# Gradient gain of a photodecomposable base at equal threshold dose

I compare two resists that contain the same photoacid generator (PAG) and switch at the same dose. In the first, the exposure destroys the base. In the second, the base is a stable quencher. I want the ratio of their slopes of net acid against dose at the switching point, and then the effect of that ratio on the edge of a contact hole.

## 1. Premises and conventions

All concentrations are number densities. The dose $E$ is the incident energy per unit area. I write $G$ for the remaining PAG, $A$ for the acid generated and $Q$ for the remaining base. The subscript $p$ marks the resist with the photodecomposable base, and $s$ the resist with the stable quencher.

**P1. Acid generation.** The PAG starts at a uniform density $G_0>0$ and decomposes by first-order kinetics in dose, with a rate constant $C>0$ in units of area per energy. Each decomposed molecule gives one acid molecule, and there is no acid before exposure. The dose is uniform through the depth of the film, and $C$ does not depend on the kind or amount of base.

**P2. Base decomposition.** The photodecomposable base starts at a uniform density $Q_0>0$ and decomposes by first-order kinetics with a rate constant $C_Q$. Its products neither act as acid nor consume acid. I set $C_Q=C$ everywhere except in Section 6. The stable quencher has a uniform density $Q_s$ that the exposure leaves unchanged.

**P3. Neutralisation.** Acid and base react after the exposure has ended, one molecule with one molecule, and neither is lost in any other way. During the bake they diffuse with the same constant diffusivity $D$ in a laterally unbounded film.

**P4. Threshold.** I define the net acid as

$$h=A-Q .$$

It is negative where base is in excess. The resist is positive in tone and dissolves where the net acid at the end of the bake exceeds a threshold $h_t$, with $0\le h_t<G_0$. The case $h_t=0$ puts the edge at neutrality.

**P5. Basis of comparison.** Both resists have the same $G_0$, $C$, $h_t$ and bake, and they receive the same image. I choose $Q_s$ so that both reach the threshold at the same dose.

A neutralisation event lowers $A$ and $Q$ by the same amount and so leaves $h$ unchanged. Under a uniform exposure there are no gradients to drive diffusion either. I can therefore find the threshold dose from the net acid at the end of the exposure, and postpone the bake until I treat an image in Section 7.

I abbreviate the loading ratio and the surviving fraction of PAG as

$$r=\frac{Q_0}{G_0},\qquad u=e^{-CE}.$$

## 2. Net acid as a function of dose

By P1 and P2 the exposure obeys

$$\frac{dG}{dE}=-CG,\qquad \frac{dQ}{dE}=-CQ .$$

Separating variables and integrating from zero dose gives $G=G_0u$ and $Q=Q_0u$. The acid is the PAG that has decomposed:

$$A(E)=\int_0^E CG_0e^{-CE'}\,dE'=G_0\left(1-e^{-CE}\right). \tag{1}$$

Subtracting the remaining base from (1), I obtain for the two resists

$$h_p(E)=G_0(1-u)-Q_0u=G_0-(G_0+Q_0)\,e^{-CE}, \tag{2}$$

$$h_s(E)=G_0(1-u)-Q_s=G_0-Q_s-G_0\,e^{-CE}. \tag{3}$$

I call $S=dh/dE$ the dose slope. Differentiating (2) and (3) gives

$$S_p(E)=C\,(G_0+Q_0)\,e^{-CE},\qquad S_s(E)=C\,G_0\,e^{-CE}. \tag{4}$$

Both slopes are positive at every finite dose, so each resist crosses a given level of net acid at most once. The function $h_p$ rises from $-Q_0$ towards $G_0$, and hence crosses every threshold allowed by P4. The function $h_s$ rises from $-Q_s$ towards $G_0-Q_s$, and crosses the threshold if $Q_s<G_0-h_t$.

## 3. The neutrality dose

I first take $h_t=0$. Setting (2) to zero at the dose $E_n$ gives

$$e^{-CE_n}=\frac{G_0}{G_0+Q_0}=\frac{1}{1+r}, \tag{5}$$

and taking the logarithm,

$$\boxed{E_n=\frac{1}{C}\ln\left(1+\frac{Q_0}{G_0}\right).} \tag{6}$$

When I insert (5) in the first of equations (4), the factor $G_0+Q_0$ cancels:

$$S_p(E_n)=C\,G_0 . \tag{7}$$

The slope at neutrality is thus independent of the base loading. The bookkeeping shows why. An increment of dose creates acid at the rate $CG$ and removes base at the rate $CQ$, so that $S_p=C(G+Q)$. At neutrality $Q=A$, and $G+A=G_0$ because each PAG molecule has either survived or become an acid. The contribution of the base makes up the part of the slope that has been lost through depletion of the PAG.

## 4. The matched stable quencher and the gain

Giving the stable quencher the same loading $Q_0$ would not satisfy P5. With $Q_s=Q_0$, equation (3) vanishes where $e^{-CE}=1-r$. For $r<1$ this happens at the dose

$$E_{\mathrm{eq}}=-\frac{1}{C}\ln(1-r). \tag{8}$$

Since $(1-r)(1+r)<1$, this dose exceeds $E_n$. It diverges as $r$ approaches 1, and for $r\ge1$ there is no neutrality at any finite dose.

To match the doses I require instead $h_s(E_n)=0$. From (3) and (5),

$$Q_s=G_0\left(1-\frac{1}{1+r}\right)=\frac{G_0Q_0}{G_0+Q_0}=\frac{Q_0}{1+r}. \tag{9}$$

This loading is positive and smaller than $G_0$, so a matched stable resist exists for every $r>0$. By (5) it also equals $Q_0e^{-CE_n}$, the amount of photodecomposable base that survives at neutrality.

The slope of the matched resist follows from (4) and (5):

$$S_s(E_n)=\frac{C\,G_0}{1+r}. \tag{10}$$

I define the gain $\Gamma$ as the ratio of the two slopes at the common switching dose. Dividing (7) by (10),

$$\boxed{\Gamma=\frac{S_p(E_n)}{S_s(E_n)}=1+\frac{Q_0}{G_0}.} \tag{11}$$

At $E_n$ the two resists hold the same PAG, the same acid and the same base. They differ in the response of the base to a change of dose: in the first resist there is more base on the underexposed side and less on the overexposed side. That response adds $CQ$ to the slope $CG$ that both resists share. With equal rate constants $Q/G$ keeps its initial value $r$, which gives the factor $1+r$.

Equations (6) and (11) combine to $\Gamma=e^{CE_n}$. At fixed $C$, a larger gain therefore requires a larger neutrality dose, and the dose grows as the logarithm of the gain.

## 5. A threshold above neutrality

I now allow any $h_t$ in the range of P4. Let $E_t$ be the threshold dose and $u_t=e^{-CE_t}$. Setting (2) equal to $h_t$ gives

$$u_t=\frac{G_0-h_t}{G_0+Q_0},\qquad E_t=\frac{1}{C}\ln\frac{G_0+Q_0}{G_0-h_t}. \tag{12}$$

P5 requires $h_s(E_t)=h_p(E_t)$. The acid term is the same in (2) and (3), so the base terms must agree:

$$Q_s=Q_0u_t=\frac{Q_0\,(G_0-h_t)}{G_0+Q_0}. \tag{13}$$

This is smaller than $G_0-h_t$, as the crossing condition of Section 2 demands. Inserting (12) in (4), I find

$$S_p(E_t)=C\,(G_0-h_t),\qquad S_s(E_t)=\frac{C\,(G_0-h_t)}{1+r}. \tag{14}$$

The threshold lowers both slopes by the same factor, and their ratio is again $1+r$. Equations (12) to (14) reduce to (5) to (7), (9) and (10) when $h_t=0$.

The relation between the resists extends beyond the slopes at one dose. I subtract from each of (2) and (3) its own value at $E_t$, which is $h_t$ in both cases:

$$h_p-h_t=(G_0+Q_0)(u_t-u),\qquad h_s-h_t=G_0\,(u_t-u). \tag{15}$$

The two right-hand sides contain the same function of dose. Hence, at every dose,

$$h_p(E)-h_t=(1+r)\,\bigl[h_s(E)-h_t\bigr]. \tag{16}$$

Replacing the matched stable quencher by the photodecomposable base stretches the whole curve of net acid about the threshold level by the factor $1+r$.

## 6. The role of equal rate constants

To see which part of (11) rests on $C_Q=C$, I repeat the steps with a general $C_Q>0$. The net acid and its slope are then

$$h_p=G_0\left(1-e^{-CE}\right)-Q_0e^{-C_QE},\qquad S_p=CG_0e^{-CE}+C_QQ_0e^{-C_QE}.$$

This $h_p$ still rises monotonically from $-Q_0$ towards $G_0$, so it has one threshold dose $E_t$. The matching argument that led to (13) now gives $Q_s=Q_0e^{-C_QE_t}$, and $S_s$ is unchanged from (4). The ratio of the slopes is

$$\Gamma=1+\frac{C_Q}{C}\,\frac{Q_0}{G_0}\,e^{-(C_Q-C)E_t}. \tag{17}$$

For $h_t=0$ I can eliminate $Q_0$ with the neutrality condition $Q_0e^{-C_QE_n}=G_0(1-e^{-CE_n})$, and obtain

$$\Gamma=1+\frac{C_Q}{C}\left(e^{CE_n}-1\right). \tag{18}$$

At a fixed neutrality dose and fixed $C$, with the loading adjusted to hold that dose, the excess gain $\Gamma-1$ is proportional to $C_Q/C$. Setting $C_Q=C$ removes the exponential from (17) and returns (11). From here on I use equal rate constants again.

## 7. From dose slope to spatial gradient

Let the image be a dose field $E(\mathbf x)$ in the plane of the film. Before any diffusion, the chain rule gives $\nabla h=S\,\nabla E$. Both resists have their edge on the contour $E=E_t$, where they see the same $\nabla E$. By (14), their gradients of net acid there are

$$|\nabla h_p|=C\,(G_0-h_t)\,|\nabla E|,\qquad |\nabla h_s|=\frac{|\nabla h_p|}{1+r}. \tag{19}$$

Next I include the bake. Let $\mathcal R$ be the local rate of neutralisation per unit volume, and let $A$ and $Q$ now denote the densities at bake time $t$. By P3,

$$\frac{\partial A}{\partial t}=D\nabla^2A-\mathcal R,\qquad \frac{\partial Q}{\partial t}=D\nabla^2Q-\mathcal R .$$

Subtraction removes $\mathcal R$, whatever its dependence on the concentrations, and leaves the linear diffusion equation

$$\frac{\partial h}{\partial t}=D\nabla^2h .$$

In the unbounded plane its solution after a bake time $t_b$ is the convolution of the initial field with the Gaussian kernel

$$K(\mathbf x)=\frac{1}{2\pi\sigma^2}\exp\left(-\frac{|\mathbf x|^2}{2\sigma^2}\right),\qquad \sigma^2=2Dt_b . \tag{20}$$

I mark the convolved fields with a bar, as in $\bar h=K*h$. Convolution is linear, and $K$ integrates to one, so constants pass through it unchanged. Applying it to (15) gives

$$\bar h_p-h_t=(G_0+Q_0)(u_t-\bar u),\qquad \bar h_s-h_t=G_0\,(u_t-\bar u). \tag{21}$$

Both expressions vanish on the contour $\bar u=u_t$, so the two resists print the same shape. Their gradients are

$$\nabla\bar h_p=-(G_0+Q_0)\,\nabla\bar u,\qquad \nabla\bar h_s=-G_0\,\nabla\bar u . \tag{22}$$

Wherever $\nabla\bar u$ is not zero, the ratio is $1+r$. Under P1 to P5 the gain survives the bake for any image and any blur length $\sigma$.

## 8. Which edge errors the gain reduces

Let $\xi$ be the coordinate normal to the edge, pointing towards lower net acid. If a perturbation $\delta h$ is added to the net acid, the edge moves to the point where $-|\nabla h|\,\delta\xi+\delta h=0$. To first order in the perturbation,

$$\delta\xi=\frac{\delta h}{|\nabla h|}. \tag{23}$$

The same $\delta h$ therefore displaces the edge $1+r$ times less in the resist with the photodecomposable base. I still have to find whether a given disturbance produces the same $\delta h$ in both resists. I examine two, with $\sigma=0$.

**A change of dose.** A local change $\delta E$ gives $\delta h=S\,\delta E$. The slope cancels in (23), which leaves $\delta\xi=\delta E/|\nabla E|$ in both resists. This agrees with (16), which holds for any dose field and makes the two contours coincide. The gain does not reduce an edge error that enters through the dose, such as a fluctuation in the number of photons.

**A fluctuation in the number of molecules.** Here I add three premises. The position of the edge is decided by the net count of molecules in a cell of volume $V$, in which I take the dose to be uniform and equal to $E_t$. The initial numbers of PAG and base molecules in the cell are independent Poisson variables. At a given dose, each molecule decomposes independently of the others.

Suppose that a Poisson number $N$ has the mean $m$, and that each of the $N$ molecules is counted with probability $f$. The generating function of the number counted is

$$\sum_{N=0}^{\infty}e^{-m}\frac{m^N}{N!}\,(1-f+f\zeta)^N=e^{mf(\zeta-1)},$$

which is that of a Poisson variable with mean $mf$. I apply this to the acid with $f=1-u_t$, and to the surviving photodecomposable base with $f=u_t$. The acid count and the base count are then independent Poisson variables. The variance of their difference is the sum of their means, $(A+Q)V$, and division by $V^2$ gives the variance of $h$.

At the threshold dose both resists have $Q=Q_s$ by (13), and $A=Q_s+h_t$ by the definition of the threshold. In both, therefore,

$$\operatorname{Var}h=\frac{2Q_s+h_t}{V}. \tag{24}$$

The larger initial loading of the photodecomposable base adds no variance, because the surviving molecules are the ones counted. With (23), the standard deviation of the edge position is

$$\Delta\xi=\frac{1}{|\nabla h|}\sqrt{\frac{2Q_s+h_t}{V}},\qquad \frac{\Delta\xi_p}{\Delta\xi_s}=\frac{1}{1+r}. \tag{25}$$

If the dose in the cell also fluctuates, independently of the molecular loading, the two variances add to lowest order:

$$\operatorname{Var}\xi=\frac{1}{|\nabla E|^2}\left[\operatorname{Var}E+\frac{2Q_s+h_t}{V\,S^2}\right]. \tag{26}$$

The first term is common to the two resists, and the second is $(1+r)^2$ times smaller with the photodecomposable base. The total standard deviation is thus reduced by a factor that lies between 1 and $1+r$.

## 9. Numerical illustration: an EUV contact hole

I take a model resist for extreme-ultraviolet (EUV) exposure with the assumed parameters $G_0$ = 0.2 nm⁻³, $Q_0$ = 0.18 nm⁻³, $C$ = 0.03 cm²/mJ and $h_t$ = 0.03 nm⁻³. All the numbers below are results for this model. The loading ratio is $r$ = 0.90, so the gain is $\Gamma$ = 1.90.

**Neutrality.** Equation (6) gives $E_n$ = 21.4 mJ/cm². The stable quencher that matches this dose has, by (9), a loading of 0.0947 nm⁻³. The slopes (7) and (10) are 0.00600 and 0.00316 nm⁻³ per mJ/cm². A stable quencher at the full loading $Q_0$ would need 76.8 mJ/cm² to reach neutrality, by (8).

**Threshold.** With the assumed $h_t$, equation (12) gives $u_t$ = 0.447 and $E_t$ = 26.8 mJ/cm². The matched loading (13) is $Q_s$ = 0.0805 nm⁻³, and I use this stable resist for the hole.

The stretch (16) of the net acid about the threshold level appears when I plot (2) and (3) against dose for these values of $G_0$, $Q_0$, $C$ and $h_t$. The two matched resists cross $h_t$ together at $E_t$ = 26.8 mJ/cm², where the curve of the photodecomposable base is 1.90 times as steep. A stable quencher at the full loading $Q_0$ only shifts the stable curve downward: it tends to $G_0-Q_0$ = 0.02 nm⁻³ and never reaches the threshold.

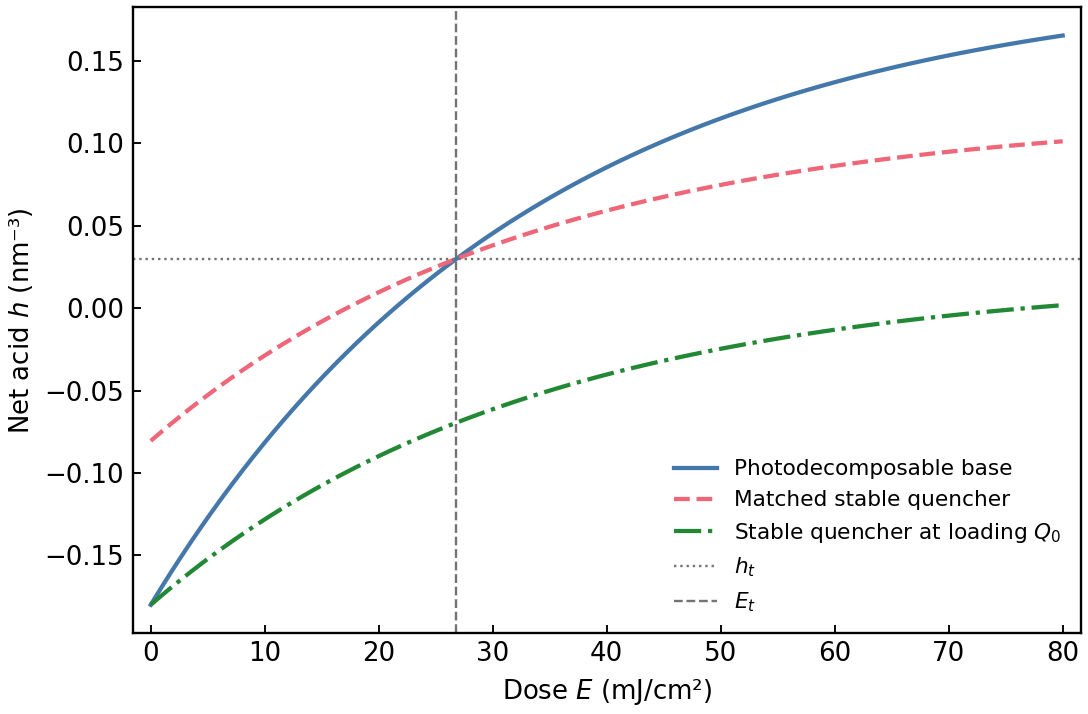

**Image.** I model the image of an isolated hole as a Gaussian in the radial distance $\rho$,

$$E(\rho)=E_0\exp\left(-\frac{\rho^2}{2w^2}\right),$$

with an assumed width $w$ = 10 nm. I ask for an edge at the radius $\rho_t$ = 10 nm before diffusion. The condition $E(\rho_t)=E_t$ and differentiation of the image give

$$E_0=E_t\exp\left(\frac{\rho_t^2}{2w^2}\right),\qquad |\nabla E|_{\rho_t}=\frac{E_t\,\rho_t}{w^2}.$$

The peak dose is 44.2 mJ/cm², and the dose gradient at the edge is 2.68 mJ/cm² per nm. Equation (19) turns this into the gradients of net acid.

**Bake.** I assume a blur length $\sigma$ = 3 nm. To find $\bar u$, I expand $u=e^{-CE(\rho)}$ in powers of $CE_0$. The term of order $n\ge1$ is a Gaussian of variance $w^2/n$ in each coordinate. Convolution with (20) adds $\sigma^2$ to this variance and preserves the integral of the term, so that

$$\bar u(\rho)=\sum_{n=0}^{\infty}\frac{(-CE_0)^n}{n!}\,\frac{w^2}{w^2+n\sigma^2}\exp\left[-\frac{n\rho^2}{2(w^2+n\sigma^2)}\right]. \tag{27}$$

The terms of the expansion are bounded in magnitude by $(CE_0)^n/n!$, so it converges uniformly and may be convolved term by term. Summing through $n=25$ and solving $\bar u=u_t$, I find that the edge moves inward to a radius of 9.16 nm in both resists. The derivative of (27) at this radius, inserted in (22), gives the gradients after the bake.

**Counting noise.** For the mean radius of the hole without diffusion, I take as the counting cell a ring along the edge, with an assumed radial width $b$ = 2 nm, in a film of assumed thickness $d$ = 30 nm. Its volume is $V=2\pi\rho_t b\,d$ = 3770 nm³. By (24) the standard deviation of the net acid is 0.00712 nm⁻³ in both resists, and (25) converts it into a standard deviation of the radius.

| Quantity | Photodecomposable base | Matched stable quencher |
|---|---|---|
| Initial base loading (nm⁻³) | 0.18 | 0.0805 |
| Base at the threshold dose (nm⁻³) | 0.0805 | 0.0805 |
| Acid generated at the threshold dose (nm⁻³) | 0.111 | 0.111 |
| Dose slope at threshold (nm⁻³ per mJ/cm²) | 0.00510 | 0.00268 |
| Edge gradient without diffusion (nm⁻⁴) | 0.0137 | 0.00720 |
| Edge gradient after the bake (nm⁻⁴) | 0.0119 | 0.00628 |
| Standard deviation of the radius from counting, without diffusion (nm) | 0.521 | 0.989 |

The bake lowers both gradients and leaves their ratio at 1.90. If I multiply the whole image by a factor $\lambda$ = 1.05, the radius without diffusion becomes $\sqrt{\rho_t^2+2w^2\ln\lambda}$ = 10.5 nm in both resists. The two model resists thus print the same hole at the same dose and have the same sensitivity to a dose error. The one with the photodecomposable base has 1.90 times the gradient of net acid at the edge, and its counting contribution to the standard deviation of the radius is smaller by that same factor.